\section*{Two-state and three-state models of two-photon strength}

A molecule that absorbs two photons of one frequency passes from its ground state $g$ to a final state $f$ with an amplitude that is a sum over all its states. We derive this sum, restrict it to two and to three states, average its square over orientations and convert the result into a cross section. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The nuclei are clamped. The electronic states $n$ are discrete and orthonormal, with real wavefunctions and energies $E_n$; $g$ and $f$ are nondegenerate. Angular frequencies are measured from the ground state, $\omega_n=(E_n-E_g)/\hbar$, so $\omega_g=0$. The dipole matrix elements $\vec\mu_{mn}=\vec\mu_{nm}$ are real vectors: permanent dipoles for $m=n$, transition dipoles otherwise.
\item The light is one classical wave, uniform over the molecule and linearly polarised along the real unit vector $\vec u$. The interaction is $-\vec\mu\cdot\vec u\,\mathcal E(t)$, with $\mathcal E(t)=\mathcal E_0\,\mathrm e^{\eta t}\cos\omega t$. The positive rate $\eta$ switches the field on slowly and is sent to zero at the end. We use SI units, a refractive index of 1 and no local-field correction.
\item The molecule starts in $g$. The field is weak, so we keep the lowest order that gives a two-photon rate and disregard the depletion of $g$.
\item No state is resonant with one photon, $\omega_n\ne\omega$, and no state other than $f$ is resonant with two.
\item The molecules are independent, with isotropically distributed orientations that stay fixed during the interaction. The band shape is a static distribution $\rho(\omega_f)$ of the transition frequency, with $\int\rho\,d\omega_f=1$, independent of orientation. The dipoles in the molecular frame and the other frequencies $\omega_n$ are the same for all molecules.
\end{enumerate}

We write $p_{mn}=\vec u\cdot\vec\mu_{mn}$ for the projection of a dipole on the polarisation.

\subsection*{2. The second-order amplitude}

Expand the state as $\sum_n c_n(t)\,\mathrm e^{-iE_nt/\hbar}|n\rangle$. Inserting this in the Schr\"odinger equation and projecting on $\langle m|$ gives
\begin{equation}\label{eq:motion}
i\hbar\,\dot c_m=-\mathcal E(t)\sum_n p_{mn}\,\mathrm e^{i(\omega_m-\omega_n)t}\,c_n .
\end{equation}
In zeroth order $c_g=1$ and the other coefficients are zero. Put these values on the right, split the cosine into two exponentials and integrate from $t=-\infty$, where the factor $\mathrm e^{\eta t}$ removes the lower limit:
\begin{equation}\label{eq:first}
c_n^{(1)}=\frac{\mathcal E_0\,p_{ng}}{2\hbar}
\left[\frac{\mathrm e^{i(\omega_n-\omega)t+\eta t}}{\omega_n-\omega-i\eta}
+\frac{\mathrm e^{i(\omega_n+\omega)t+\eta t}}{\omega_n+\omega-i\eta}\right].
\end{equation}
This holds for $n=g$ as well: a permanent dipole gives the ground-state coefficient a first-order correction.

\begin{quote}
\textbf{Predict.} Inserting Eq.~\eqref{eq:first} in Eq.~\eqref{eq:motion} multiplies two exponentials by two more. Which of the four products drives $f$ resonantly?
\end{quote}

In the equation for $\dot c_f$ the frequency $\omega_n$ cancels from every exponent. The four products oscillate at $\omega_f-2\omega$, at $\omega_f$ (twice) and at $\omega_f+2\omega$. The last three integrate to terms whose denominators stay finite as $\eta\to0$; these terms follow the field and vanish with it. The first product, which takes $\mathrm e^{-i\omega t}$ from both interactions, is the resonant one. Keeping it, we have
\begin{equation}\label{eq:drive}
i\hbar\,\dot c_f^{(2)}=-\frac{\mathcal E_0^2}{4\hbar}\,T\,
\mathrm e^{i(\omega_f-2\omega)t+2\eta t},
\end{equation}
where the two-photon amplitude is
\begin{equation}\label{eq:T}
T=\sum_n\frac{p_{fn}\,p_{ng}}{\omega_n-\omega}.
\end{equation}
Premise 4 has allowed us to set $\eta=0$ in the denominators of $T$. The sum runs over all states, including $g$ and $f$.

Equation~\eqref{eq:T} fixes our normalisation. A sum that lists the two orderings of the photons as separate terms equals $2T$ for identical photons, and its square is four times ours. We call the orientational average $\langle|T|^2\rangle$ the two-photon strength.

\subsection*{3. Rate and cross section}

Integrating Eq.~\eqref{eq:drive} gives
\begin{equation}
c_f^{(2)}=\left(\frac{\mathcal E_0}{2\hbar}\right)^2T\,
\frac{\mathrm e^{i(\omega_f-2\omega)t+2\eta t}}{\omega_f-2\omega-2i\eta},
\end{equation}
so the population of $f$ grows at the rate
\begin{equation}
\frac{d}{dt}\bigl|c_f^{(2)}\bigr|^2=\left(\frac{\mathcal E_0}{2\hbar}\right)^4|T|^2\,
\frac{4\eta\,\mathrm e^{4\eta t}}{(\omega_f-2\omega)^2+4\eta^2}.
\end{equation}

\begin{quote}
\textbf{Predict.} What does the last fraction become as $\eta\to0$? Find its area as a function of $\omega_f$.
\end{quote}

The exponential tends to 1. What remains is a Lorentzian of half width $2\eta$ and area $2\pi$, which tends to $2\pi\delta(\omega_f-2\omega)$. Averaging over $\rho(\omega_f)$ and over orientations gives the transition rate per molecule,
\begin{equation}\label{eq:rate}
W=2\pi\left(\frac{\mathcal E_0}{2\hbar}\right)^4\langle|T|^2\rangle\,\rho(2\omega).
\end{equation}
The delta function selects the molecules with $\omega_f=2\omega$. From here on, $T$ is therefore evaluated at $\omega=\omega_f/2$.

The intensity of the wave is $\varepsilon_0c\,\mathcal E_0^2/2$, and its photon flux is $\Phi=\varepsilon_0c\,\mathcal E_0^2/(2\hbar\omega)$. Each transition removes two photons. We define the cross section $\sigma$ by the number of photons absorbed per molecule and unit time, $2W=\sigma\Phi^2$. Substituting $(\mathcal E_0/2\hbar)^2=\omega\Phi/(2\hbar\varepsilon_0c)$ in Eq.~\eqref{eq:rate} yields
\begin{equation}\label{eq:sigma}
\sigma=\frac{\pi\,\omega^2}{(\hbar\varepsilon_0c)^2}\,\langle|T|^2\rangle\,\rho(2\omega).
\end{equation}
Its dimension is length to the fourth power times time.

\subsection*{4. The two-state amplitude}

The two-state model adds the premise that the sum in Eq.~\eqref{eq:T} is restricted to $n=g$ and $n=f$.

\begin{quote}
\textbf{Predict.} Evaluate the two denominators at $\omega_f=2\omega$. Will the permanent dipoles of the two states enter through their sum or their difference?
\end{quote}

For $n=g$ the denominator is $0-\omega=-\omega$. For $n=f$ it is $\omega_f-\omega=+\omega$. The two terms share the factor $p_{fg}$, so the dipolar amplitude is
\begin{equation}\label{eq:Td}
T_{\mathrm d}=\frac{p_{fg}\,p_{gg}}{-\omega}+\frac{p_{ff}\,p_{fg}}{\omega}
=\frac{(\vec u\cdot\vec\mu_{fg})(\vec u\cdot\Delta\vec\mu)}{\omega},
\qquad \Delta\vec\mu=\vec\mu_{ff}-\vec\mu_{gg}.
\end{equation}
The difference enters. A nonzero $T_{\mathrm d}$ requires both a one-photon transition dipole and a change of permanent dipole. If the two permanent dipoles are equal, their contributions cancel however large they are.

The difference also makes the result independent of the coordinate origin. For a charged molecule, a shift of origin adds a constant vector to the dipole operator. By orthonormality this adds the same vector to every permanent dipole and leaves the transition dipoles unchanged, so Eq.~\eqref{eq:Td} keeps its value.

\subsection*{5. A second route to the dipolar amplitude}

\begin{quote}
\textbf{Predict.} A diagonal matrix element does not connect different states. What does it do to the level spacing in an oscillating field, and how can that produce a resonance at $2\omega$?
\end{quote}

It shifts level $n$ by $-p_{nn}\mathcal E(t)$, so the spacing is modulated at the frequency $\omega$. To follow the modulation, take Eq.~\eqref{eq:motion} for two states at constant field amplitude and substitute
\begin{equation}
c_n=b_n\exp\!\left(\frac{i\,p_{nn}\mathcal E_0}{\hbar\omega}\sin\omega t\right).
\end{equation}
The derivative of the phase cancels the diagonal term and leaves
\begin{equation}
i\hbar\,\dot b_f=-p_{fg}\mathcal E_0\cos\omega t\;
\mathrm e^{i\omega_ft}\,\mathrm e^{-i\xi\sin\omega t}\,b_g,
\qquad \xi=\frac{(p_{ff}-p_{gg})\mathcal E_0}{\hbar\omega}.
\end{equation}
At $\omega_f=2\omega$ the resonant coupling is the average of the coefficient of $b_g$ over one optical cycle. Put $x=\omega t$ and expand to first order in $\xi$, as premise 3 prescribes. The term without $\xi$ averages to zero. In the other term $\cos x\sin x=\frac12\sin2x$, and the average of $\mathrm e^{2ix}\sin2x$ is $i/2$. Hence
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}\cos x\;\mathrm e^{2ix}\,(1-i\xi\sin x)\,dx=\frac{\xi}{4}.
\end{equation}
The coupling is $-p_{fg}\mathcal E_0\xi/4=-\mathcal E_0^2T_{\mathrm d}/(4\hbar)$, in agreement with Eq.~\eqref{eq:drive} in size and sign. One factor of the field acts through the transition dipole, and the other through the modulation of the spacing.

\subsection*{6. The orientational average}

The square of Eq.~\eqref{eq:Td} contains four projections on $\vec u$. Averaging over molecular orientations at fixed $\vec u$ is equivalent to averaging $\vec u$ over the unit sphere with the molecule fixed, because the projections depend on the relative orientation alone.

\begin{quote}
\textbf{Predict.} Suppose that $\vec\mu_{fg}$ is perpendicular to $\Delta\vec\mu$. Does the strength vanish? If it does not, what fraction of the value for parallel vectors remains?
\end{quote}

We need the moments $\langle u_iu_ju_ku_l\rangle$ of the Cartesian components. Reversing one axis leaves the sphere unchanged, so a moment that contains any component to an odd power is zero. Permuting the axes also leaves it unchanged, so two distinct moments remain. Write $u_z=s$ and $u_x=\sqrt{1-s^2}\cos\varphi$, with the uniform measure $ds\,d\varphi/4\pi$. Then
\begin{equation}
\langle u_z^4\rangle=\frac12\int_{-1}^1s^4\,ds=\frac15,
\end{equation}
\begin{equation}
\langle u_x^2u_z^2\rangle=\frac1{4\pi}\int_0^{2\pi}\cos^2\varphi\,d\varphi
\int_{-1}^1s^2(1-s^2)\,ds=\frac1{15}.
\end{equation}
Both values and all the zeros are contained in
\begin{equation}
\langle u_iu_ju_ku_l\rangle=\frac{\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}}{15},
\end{equation}
since all three products equal 1 when the four indices coincide, and one of them does when the indices form two different pairs. Contracting with four vectors fixed in the molecule gives
\begin{equation}\label{eq:four}
\begin{split}
&\bigl\langle(\vec u\cdot\vec A)(\vec u\cdot\vec B)(\vec u\cdot\vec C)(\vec u\cdot\vec D)\bigr\rangle\\
&\quad=\frac{(\vec A\cdot\vec B)(\vec C\cdot\vec D)+(\vec A\cdot\vec C)(\vec B\cdot\vec D)+(\vec A\cdot\vec D)(\vec B\cdot\vec C)}{15}.
\end{split}
\end{equation}
For $\vec C=\vec A$ and $\vec D=\vec B$, two of the products equal $(\vec A\cdot\vec B)^2$ and the third equals $A^2B^2$. With $\theta$ the angle between the vectors,
\begin{equation}\label{eq:pair}
\bigl\langle(\vec u\cdot\vec A)^2(\vec u\cdot\vec B)^2\bigr\rangle
=\frac{A^2B^2\,(1+2\cos^2\theta)}{15}.
\end{equation}
Applying this to Eq.~\eqref{eq:Td} gives the \emph{two-state result}:
\begin{equation}\label{eq:two}
\boxed{\;\langle|T_{\mathrm d}|^2\rangle
=\frac{\mu_{fg}^2\,\Delta\mu^2\,(1+2\cos^2\theta)}{15\,\omega^2},
\qquad\omega=\frac{\omega_f}{2}\;}
\end{equation}
where $\theta$ is the angle between $\vec\mu_{fg}$ and $\Delta\vec\mu$.

Perpendicular vectors retain one third of the strength of parallel vectors. A polarisation that lies obliquely between them projects on both, and squaring the amplitude before averaging prevents contributions of opposite sign from cancelling.

In Eq.~\eqref{eq:sigma} the factor $\omega^2$ cancels the denominator of Eq.~\eqref{eq:two}:
\begin{equation}\label{eq:sigmad}
\sigma_{\mathrm d}=\frac{\pi\,\mu_{fg}^2\,\Delta\mu^2\,(1+2\cos^2\theta)}{15\,(\hbar\varepsilon_0c)^2}\,\rho(2\omega).
\end{equation}
The two-state spectrum, plotted against $2\omega$, thus has the shape of the distribution $\rho$.

\subsection*{7. One intermediate state}

Now admit a third state $e$, distinct from $g$ and $f$.

\begin{quote}
\textbf{Predict.} Which two vectors take the places of $\vec\mu_{fg}$ and $\Delta\vec\mu$, and which frequency takes the place of $\omega$ in the denominator?
\end{quote}

The term $n=e$ of Eq.~\eqref{eq:T} is
\begin{equation}\label{eq:Te}
T_e=\frac{(\vec u\cdot\vec\mu_{fe})(\vec u\cdot\vec\mu_{eg})}{\omega_e-\omega_f/2}.
\end{equation}
It is again a product of two projections, so Eq.~\eqref{eq:pair} gives the \emph{three-state result} for a single intermediate:
\begin{equation}\label{eq:three}
\boxed{\;\langle|T_e|^2\rangle
=\frac{\mu_{eg}^2\,\mu_{fe}^2\,(1+2\cos^2\theta_e)}{15\,(\omega_e-\omega_f/2)^2}\;}
\end{equation}
Here $\theta_e$ is the angle between the two transition dipoles $\vec\mu_{eg}$ and $\vec\mu_{fe}$. The denominator is the squared detuning of $e$ from one photon. Halving the detuning at fixed dipoles multiplies the strength by four, as long as premises 3 and 4 hold. Nothing in the derivation requires $e$ to lie between $g$ and $f$ in energy.

Equation~\eqref{eq:three} is the whole strength of a three-state system when $T_{\mathrm d}=0$, that is, when $\vec\mu_{fg}$ or $\Delta\vec\mu$ vanishes. Inversion symmetry provides such a case. The dipole operator is odd under inversion, so it has no matrix element between states of equal parity, and states of definite parity have no permanent dipole. Then $T_{\mathrm d}=0$, and a nonzero $T_e$ requires $g$ and $f$ to have the same parity and $e$ the opposite one.

\subsection*{8. Both channels together}

\begin{quote}
\textbf{Predict.} In a polar three-state system both $T_{\mathrm d}$ and $T_e$ can be nonzero. Is the strength the sum of Eqs.~\eqref{eq:two} and \eqref{eq:three}?
\end{quote}

The two channels connect the same initial and final states, and Eq.~\eqref{eq:T} adds their amplitudes. These are real, so
\begin{equation}\label{eq:both}
\langle|T|^2\rangle=\langle|T_{\mathrm d}|^2\rangle+\langle|T_e|^2\rangle+2\langle T_{\mathrm d}T_e\rangle .
\end{equation}
Equation~\eqref{eq:four} supplies the cross term:
\begin{equation}\label{eq:cross}
\begin{split}
\langle T_{\mathrm d}T_e\rangle=\frac{1}{15\,\omega\,(\omega_e-\omega)}\Bigl[
&(\vec\mu_{fg}\cdot\Delta\vec\mu)(\vec\mu_{fe}\cdot\vec\mu_{eg})
+(\vec\mu_{fg}\cdot\vec\mu_{fe})(\Delta\vec\mu\cdot\vec\mu_{eg})\\
&+(\vec\mu_{fg}\cdot\vec\mu_{eg})(\Delta\vec\mu\cdot\vec\mu_{fe})\Bigr].
\end{split}
\end{equation}
It can have either sign. Changing the sign of any one wavefunction reverses two of the three transition dipoles and leaves $\Delta\vec\mu$ unchanged. Each product in the bracket contains each transition dipole once, so the cross term keeps its value. Its sign is therefore a property of the system, which the magnitudes of the dipoles do not determine.

Equations~\eqref{eq:two}, \eqref{eq:three} and \eqref{eq:both} hold under premises 1 to 5, with the sum over states restricted to $\{g,f\}$, to $\{e\}$ and to $\{g,f,e\}$ respectively.

\subsection*{9. Illustration: a model of the azulene $S_1$ band}

Take $g=S_0$ and $f=S_1$ in an azulene-like model whose dipole is assumed to reverse on excitation. The geometry and all parameters are assumed, so the results belong to the model and are not data on the molecule.

The permanent dipoles lie along the molecular $z$ axis, with components $1.0$ D (debye) in $S_0$ and $-0.5$ D in $S_1$. The transition dipole lies along $y$, with component $1.0$ D, so $\theta$ is a right angle. The band is a Gaussian centred at $\hbar\omega_0=1.8$ eV, with full width at half maximum $\hbar\Gamma=0.1$ eV:
\begin{equation}
\rho(\omega_f)=\frac2\Gamma\sqrt{\frac{\ln2}{\pi}}\,
\exp\!\left[-\frac{4\ln2\,(\omega_f-\omega_0)^2}{\Gamma^2}\right].
\end{equation}
We excite at the band centre, with photons of energy $0.90$ eV and wavelength $1378$ nm, where $\rho(2\omega)=6.18$ fs. Cross sections are given in the unit $1\ \mathrm{GM}=10^{-50}\ \mathrm{cm^4\,s}$.

\begin{quote}
\textbf{Predict.} Compare this model with one whose $S_1$ dipole has the same magnitude but points the same way as the $S_0$ dipole. By what factor does the reversal change the two-state cross section?
\end{quote}

With the reversal the magnitudes add, and the $z$ component of $\Delta\vec\mu$ is $-1.5$ D. Equations~\eqref{eq:two} and \eqref{eq:sigmad} give
\begin{equation}
\frac{\langle|T_{\mathrm d}|^2\rangle}{\hbar^2}=0.185\ \mathrm{D^4/eV^2},
\qquad \sigma_{\mathrm d}=0.0460\ \mathrm{GM}.
\end{equation}
Without the reversal the magnitudes subtract, the component is $-0.50$ D, and the cross section is $0.00512$ GM. The reversal multiplies the cross section by $9.0$, the square of the ratio of the two dipole changes. At an intensity of $1.0 \times 10^{9}\ \mathrm{W/cm^2}$, the two-state model with reversal has the rate $W=1.11 \times 10^{4}\ \mathrm{s^{-1}}$. The largest value of $|\xi|$ over all orientations is then $0.00301$, small compared with 1, as the expansion in Section 5 requires.

Next add an assumed intermediate state at $\hbar\omega_e=4.5$ eV. Let $\vec\mu_{eg}$ lie along $z$ with component $4.0$ D, and $\vec\mu_{fe}$ along $y$ with component $\pm1.0$ D. The detuning is $3.6$ eV and $\theta_e$ is a right angle. Equations~\eqref{eq:three} and \eqref{eq:sigma} give, for this channel alone,
\begin{equation}
\frac{\langle|T_e|^2\rangle}{\hbar^2}=0.0823\ \mathrm{D^4/eV^2},
\qquad \sigma_e=0.0205\ \mathrm{GM},
\end{equation}
which is less than half of $\sigma_{\mathrm d}$.

\begin{quote}
\textbf{Predict.} Can this weaker channel change the total cross section by more than a factor of two? Can it lower the total?
\end{quote}

In this geometry both amplitudes are proportional to $u_yu_z$, so their ratio $r$ is the same for every orientation. In terms of the signed components,
\begin{equation}
r=\frac{T_e}{T_{\mathrm d}}
=\frac{\mu_{fe,y}\,\mu_{eg,z}}{\mu_{fg,y}\,\Delta\mu_z}\,\frac{\omega}{\omega_e-\omega},
\qquad \sigma=\sigma_{\mathrm d}\,(1+r)^2 .
\end{equation}
For positive $\mu_{fe,y}$ we find $r=-0.667$: the channels interfere destructively, and $\sigma=0.00512$ GM. For negative $\mu_{fe,y}$ we find $r=0.667$: they interfere constructively, and $\sigma=0.128$ GM. The first value is less than half of the two-state cross section and the second is more than twice it. Two versions of the model with identical energies and identical dipole magnitudes thus differ in cross section by a factor of $25$, through the sign of the cross term in Eq.~\eqref{eq:cross}.

The destructive curve in the figure falls to zero at $\hbar\omega_e=3.3$ eV, where $r=-1$ and the two amplitudes cancel for every orientation. The cross section at the band centre is plotted against the energy of $e$ for both signs of $\mu_{fe,y}$, with the dipoles above and the photon energy of $0.90$ eV held fixed. As $e$ moves up, both curves approach $\sigma_{\mathrm d}$ more slowly than the sum $\sigma_{\mathrm d}+\sigma_e$ does, because the cross term falls as the inverse of the detuning and $\sigma_e$ as its inverse square.

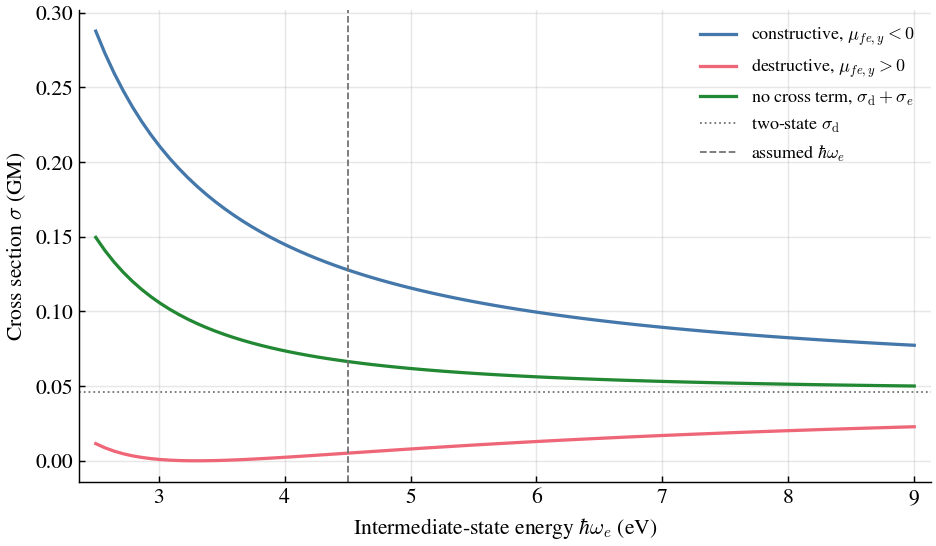

